LECTURER: Problem 1. A tall silicon fin of width W stands between two gates at the same potential. Each gate is separated from its side wall by a charge-free insulator of thickness t and permittivity ε_i. The gated part, x > 0, holds no charge. Find the equation for its potential ψ(x) and solve it for a long channel whose potential at x = 0 lies S_c above its value deep inside.

STUDENT: Before you solve it: ψ depends on y as well, the direction from gate to gate. You can't just write ψ(x).

LECTURER: I make it a premise. The potential drop across the width of the silicon is set to zero, so the whole drop between fin and gate lies in the insulator. I also let the insulator field run straight across, and no flux leaves through the top or bottom of the fin.

Solution 1. Take a slice of length dx and unit height, and let ε_s be the permittivity of silicon. The net electric flux leaving through the two end faces is −ε_s W ψ″ dx. The flux leaving through the two side walls is 2 ε_i (ψ − ψ_L) dx/t. Here ψ_L is the fin potential at which the insulator field vanishes, that is, the gate potential corrected by the flat-band shift. The slice holds no charge, so Gauss's law makes the sum zero:

ψ″ = (ψ − ψ_L)/λ², with λ² = ε_s W t/(2 ε_i).

The general solution for ψ − ψ_L is a sum of exp(x/λ) and exp(−x/λ). "Long channel" means that x runs to infinity with ψ bounded, which removes the growing term:

ψ = ψ_L + S_c exp(−x/λ).

The field along x is E = −ψ′, so at the channel entrance E(0) = S_c/λ.

STUDENT: So the channel entrance behaves like a slab of thickness λ with a uniform field?

LECTURER: As far as the relation between its drop and its entrance field goes, yes. The field itself decays exponentially.

Problem 2. The n-type source extension occupies x < 0 and has uniform donor density N right up to an abrupt end at x = 0. It is depleted over a depth d. Find the potential drop S_e across the depleted part and the field at x = 0.

STUDENT: The gate edge is right there. Its field lines will reach the extension too.

LECTURER: In this model they don't: no flux passes through the side walls for x < 0. The other premises are that all donors are ionised, that no electrons remain in −d < x < 0, and that the extension is neutral and field-free for x < −d. The extension is longer than d.

Solution 2. With q the elementary charge, Poisson's equation in the depleted part is ψ″ = −qN/ε_s, or E′ = qN/ε_s. Since E(−d) = 0,

E(x) = qN(x + d)/ε_s, and E(0) = qNd/ε_s.

The drop is the integral of E from −d to 0:

S_e = qNd²/(2ε_s).

STUDENT: The drop is quadratic in d and the field is linear. But I still don't know d.

LECTURER: The two regions have to agree on it.

Problem 3. The total drop from the neutral extension, at potential ψ_S, to the deep channel is S = ψ_S − ψ_L > 0. Find d.

STUDENT: I'd use the one-sided junction formula, d = √(2ε_s S/(qN)), and go home.

LECTURER: That puts all of S across the extension. Then the channel has S_c = 0, and by Solution 1 its entrance field is zero, while your extension delivers the field qNd/ε_s. The two don't match.

Solution 3. The potential is continuous at x = 0, so S = S_e + S_c. The permittivity is the same on both sides and there is no sheet charge at x = 0, so the field is continuous too:

S_c/λ = qNd/ε_s, hence S_c = qNdλ/ε_s.

Add the two drops:

S = qNd²/(2ε_s) + qNdλ/ε_s.

Multiply by 2ε_s/(qN) and write A = 2ε_s S/(qN):

d² + 2λd − A = 0.

The product of the two roots is −A, which is negative, so one root is positive. It is the depth:

d = √(λ² + 2ε_s S/(qN)) − λ.

STUDENT: Something bothers me. The donors leave positive charge behind, and you said the channel holds no charge. Where is the negative charge?

LECTURER: On the gates. Integrate the side-wall flux over the channel. Per unit height it is

∫₀^∞ 2ε_i S_c exp(−x/λ) dx/t = 2ε_i S_c λ/t = ε_s W S_c/λ = qNdW.

The third form uses the definition of λ, the last one the field matching. The result is the donor charge of the depleted part, per unit height.

STUDENT: And my junction formula?

LECTURER: It is the limit λ → 0 at fixed A, where d → √A. For λ > 0 your formula gives too large a depth, because d² = A − 2λd is less than A. In the opposite limit, write d = A/(√(λ² + A) + λ). As λ → ∞, the product λd tends to A/2, so d falls as ε_s S/(qNλ).

Problem 4. How does d respond to the doping N at fixed S and λ, and to the drop S at fixed N and λ?

STUDENT: The first part I know. Depletion depth goes as 1/√N, so four times the doping gives half the depth.

LECTURER: Test that on the quadratic.

Solution 4. Differentiate d² + 2λd = A. At fixed S, A is proportional to 1/N, so

2(d + λ) ∂d/∂N = −A/N.

Multiply by N, divide by 2d(d + λ), and replace A by d(d + 2λ):

∂ln d/∂ln N = −(d + 2λ)/(2(d + λ)) = −1/2 − λ/(2(d + λ)).

For positive λ and d this slope lies between −1 and −1/2. Integrated from N to 4N, it multiplies d by a factor between 1/4 and 1/2. Your half is the limit λ → 0.

For the drop, A is proportional to S, and the same differentiation gives

∂d/∂S = ε_s/(qN(d + λ)).

STUDENT: What turns the knob on S in a transistor?

LECTURER: The gate. At fixed source potential, raising the gate by a small voltage raises ψ_L by the same amount and lowers S by it. The derivative is positive, so the depletion depth shrinks.

Problem 5. A silicon fin extension at 300 K is doped at 10²⁰ per cm³. Find its depletion depth, the division of the potential drop, and the response to doping and gate voltage.

STUDENT: You haven't given me enough. I need the fin, the insulator and S.

LECTURER: Take these as assumed parameters of a model device: fin width W = 6 nm, insulator thickness t = 1 nm, relative insulator permittivity 4, and total drop S = 0.8 V. For silicon, use the compiled relative permittivity 11.7 (Ioffe Institute, 300 K).

Solution 5. First the scale length. The vacuum permittivity cancels in ε_s/ε_i, which gives

λ = √(ε_s W t/(2ε_i)) = 2.96 nm.

Next the doping term:

A = 2ε_s S/(qN) = 10.3 nm².

The depth follows:

d = √(λ² + A) − λ = 1.41 nm.

STUDENT: My junction formula would have given what?

LECTURER: √A = 3.22 nm, which is larger by a factor of 2.28. The difference comes from the part of S that drops in the channel:

extension: S_e = 0.154 V
channel: S_c = 0.646 V
field at x = 0: E(0) = 2.18 MV/cm

STUDENT: So in this device more of the potential drops under the gate than in the extension. Is that because the doping is high?

LECTURER: High doping pushes that way, but it has to be compared with λ. Divide the two drops: S_e/S_c = d/(2λ). The channel takes the larger share whenever d < 2λ, and here d/(2λ) = 0.238.

STUDENT: Then let me try the doping again. Four times N, with everything else fixed?

LECTURER: Replace A by A/4. The depth becomes 0.408 nm, which is 0.290 of the original and less than your half. The local slope ∂ln d/∂ln N at the original doping is −0.839.

How does the depth pass from your junction formula to the opposite limit as the doping rises? The plot shows d against N, with λ = 2.96 nm and S = 0.8 V held fixed, together with the two limits √A and A/(2λ). The full result lies below both, approaching √A at low doping and the steeper A/(2λ) at high doping.

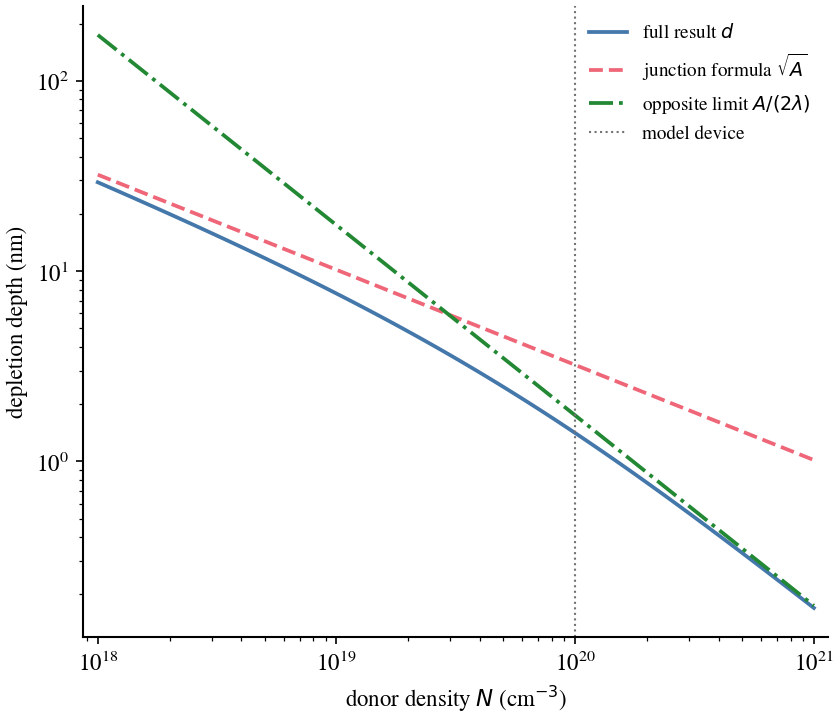

STUDENT: And the gate?

LECTURER: At this operating point ∂d/∂S = 1.48 nm/V. A small rise in gate voltage shortens the depleted part of the extension at that rate, as long as the channel charge stays zero as assumed.

STUDENT: So the depth of 1.41 nm belongs to the model device, and the doping alone doesn't fix it.

LECTURER: Yes. N sets how fast the field builds up in the extension, λ sets how much drop the channel takes for that field, and S is what the two drops must add up to.